# Bracketing screened hydrogen between two Hulthén potentials

## Problem

I take a nonrelativistic, spinless electron bound to a point nucleus by the static Debye potential

$$V(r)=-\frac{g}{r}e^{-r/D},\qquad g=\frac{q^2}{4\pi\varepsilon_0},$$

where $q$ is the elementary charge. The screening length is $D$ = 0.23 nm. The nuclear mass $M$ is 1.0073 amu for hydrogen and 2.0136 amu for deuterium, and the reduced mass is $m=m_eM/(m_e+M)$. I want:

(a) the number of bound s levels of hydrogen;

(b) lower and upper bounds on their energies;

(c) bounds on the change in 1s binding energy when deuterium replaces hydrogen at fixed $D$.

## Solution

### Comparison theorem

I stay in the symmetry class $\ell=0$. The reduced radial function obeys $(T+V)u=Eu$, with $T=-(\hbar^2/2m)\,d^2/dr^2$ and $u(0)=0$. Its bound levels are nondegenerate, so they cannot cross, and I number them upward by $n=1,2,\dots$

Let $V_1\le V_2$ be two potentials that vanish at infinity, are at most Coulomb-singular, and have a bounded difference. Along the path $(1-t)V_1+tV_2$, with $0\le t\le1$, the Hellmann–Feynman theorem gives

$$\frac{dE_n}{dt}=\langle V_2-V_1\rangle_t\ge0 .$$

A level bound at $t=1$ cannot rise toward the continuum as $t$ decreases, so it is also bound in $V_1$. Integrating over $t$, I get

$$0\le E_n[V_2]-E_n[V_1]\le\sup_r\,(V_2-V_1).\tag{1}$$

### Choosing the comparison potentials

The Hulthén potential is $U_\delta=-g\delta/(e^{\delta r}-1)$, where $\delta$ is an inverse length. With $x=r/D$,

$$U_{1/D}=-\frac gD\frac{e^{-x}}{1-e^{-x}},\qquad V=-\frac gD\frac{e^{-x}}{x},\qquad U_{2/D}=-\frac gD\frac{e^{-x}}{\sinh x}.$$

Since $1-e^{-x}<x<\sinh x$ for $x>0$,

$$U_{1/D}<V<U_{2/D}.\tag{2}$$

### Hulthén levels

I define $a=\hbar^2/(mg)$ and $E_R=g/(2a)$, and substitute

$$z=e^{-\delta r},\qquad b=\frac{2}{a\delta},\qquad E=-\frac{\hbar^2\delta^2s^2}{2m},\qquad u=z^sw(z),$$

with $s>0$. The radial equation becomes hypergeometric:

$$z(1-z)w''+(2s+1)(1-z)w'+bw=0 .$$

The solution that makes $u$ decay at large $r$ is $w={}_2F_1(s-p,s+p;2s+1;z)$, with $p=\sqrt{s^2+b}$. At $r=0$, Gauss's summation theorem gives

$$w(1)=\frac{\Gamma(2s+1)}{\Gamma(1+s+p)\,\Gamma(1+s-p)}.$$

This vanishes when $p=s+n$, that is, when $s=(b-n^2)/(2n)$. The levels, with the existence condition $s>0$, are therefore

$$E_n^{\rm H}(\delta)=-E_R\left(\frac1n-\frac{na\delta}{2}\right)^2,\qquad n^2<\frac{2}{a\delta}.\tag{3}$$

### (a) Counting the levels

For hydrogen I have $g$ = 1.440 eV nm, $a$ = 0.05295 nm and $E_R$ = 13.598 eV.

The upper potential binds the levels with $n^2<D/a$ = 4.34, namely $n=1,2$. By (1) and (2), $V$ binds at least two.

The lower potential binds those with $n^2<2D/a$ = 8.69, which excludes $n=3$. A third level of $V$ would imply a third level of $U_{1/D}$, so **screened hydrogen has two bound s levels** at this $D$.

### (b) Bracketing the energies

The left inequality of (1), applied to each pair in (2), gives

$$E_n^{\rm H}(1/D)\le E_n\le E_n^{\rm H}(2/D).$$

The right inequality supplies a second lower bound. In the series of $(1-x^2/6)\sinh x$, the coefficient of $x^{2j+1}$ for $j\ge1$ is

$$\frac1{(2j+1)!}-\frac1{6\,(2j-1)!}\le0 .$$

Hence $(1-x^2/6)\sinh x\le x$, or $1/x-1/\sinh x\le x/6$. Using $xe^{-x}\le1/e$, I find

$$U_{2/D}-V=\frac gD\,e^{-x}\left(\frac1x-\frac1{\sinh x}\right)\le\frac{g}{6eD}\equiv\Delta ,$$

so $E_n\ge E_n^{\rm H}(2/D)-\Delta$. Here $g/D$ = 6.26 eV and $\Delta$ = 0.384 eV. Inserting $a/D$ = 0.2302 into (3) gives:

| Level | Lower bound $E_n^{\rm H}(1/D)$ (eV) | Lower bound $E_n^{\rm H}(2/D)-\Delta$ (eV) | Upper bound $E_n^{\rm H}(2/D)$ (eV) |
|---|---|---|---|
| 1s | -10.648 | -8.442 | -8.058 |
| 2s | -0.990 | -0.405 | -0.021 |

The second lower bound is the tighter one for both levels, so **the last two columns are my brackets**.

Compared with $E_1^{\rm H}(1/D)$, the shifted lower bound $E_1^{\rm H}(2/D)-\Delta$ lies closer to the 1s upper bound at every screening length in the plot, where I vary $D$ and keep $g$ and the reduced mass of hydrogen fixed. The width $\Delta$ of the bracket is 0.384 eV at the marked $D$ = 0.23 nm and shrinks as $1/D$. As the screening weakens, all three bounds approach the unscreened level $-E_R$.

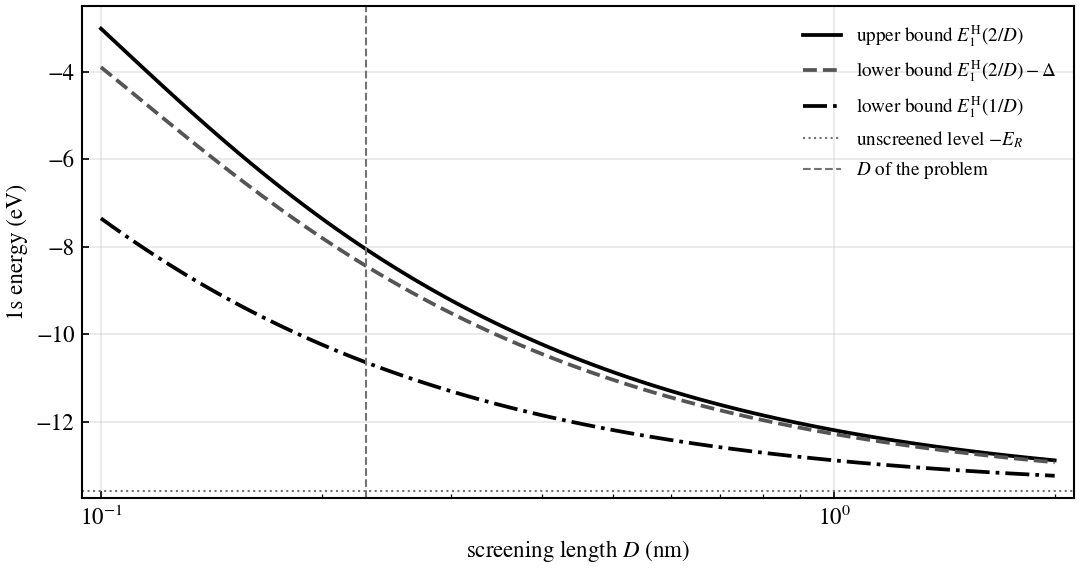

### (c) Changing the mass

At fixed potential $\partial T/\partial m=-T/m$, and Hellmann–Feynman gives

$$\frac{dE_n}{dm}=-\frac{\langle T\rangle}{m}<0.\tag{4}$$

Every bound level therefore falls when deuterium replaces hydrogen. The reduced mass grows by the factor $1+\eta$, with $\eta$ = 2.72 × 10⁻⁴.

For a power law $Cr^k$ with $k>-2$ and $Ck>0$, the virial theorem $2\langle T\rangle=\langle r\,dV/dr\rangle$ gives $\langle T\rangle=kE_n/(k+2)$. Equation (4) then integrates to

$$E_n\propto m^{-k/(k+2)}.$$

Unscreened hydrogen has $k=-1$, so $E_n\propto m$, and its 1s binding energy grows by $\eta E_R$ = 3.70 meV.

For the Debye potential, $r\,dV/dr=-V+(g/D)e^{-x}$. Writing $B=-E_1$ for the binding energy, I obtain from the virial theorem

$$\langle T\rangle=B+\frac gD\langle e^{-x}\rangle .$$

Since $0<\langle e^{-x}\rangle<1$, equation (4) implies

$$B<m\frac{dB}{dm}<B+\frac gD .$$

Thus $B/m$ increases with $m$, while $(B+g/D)/m$ decreases. Comparing the two isotopes gives

$$\eta B_{\rm hyd}<B_{\rm deu}-B_{\rm hyd}<\eta\left(B_{\rm hyd}+\frac gD\right).$$

From (b), $B_{\rm hyd}$ lies between 8.06 eV and 8.44 eV. I put the smaller value on the left and the larger on the right: **the screened 1s level of deuterium is more strongly bound than that of hydrogen by between 2.19 meV and 4.00 meV.**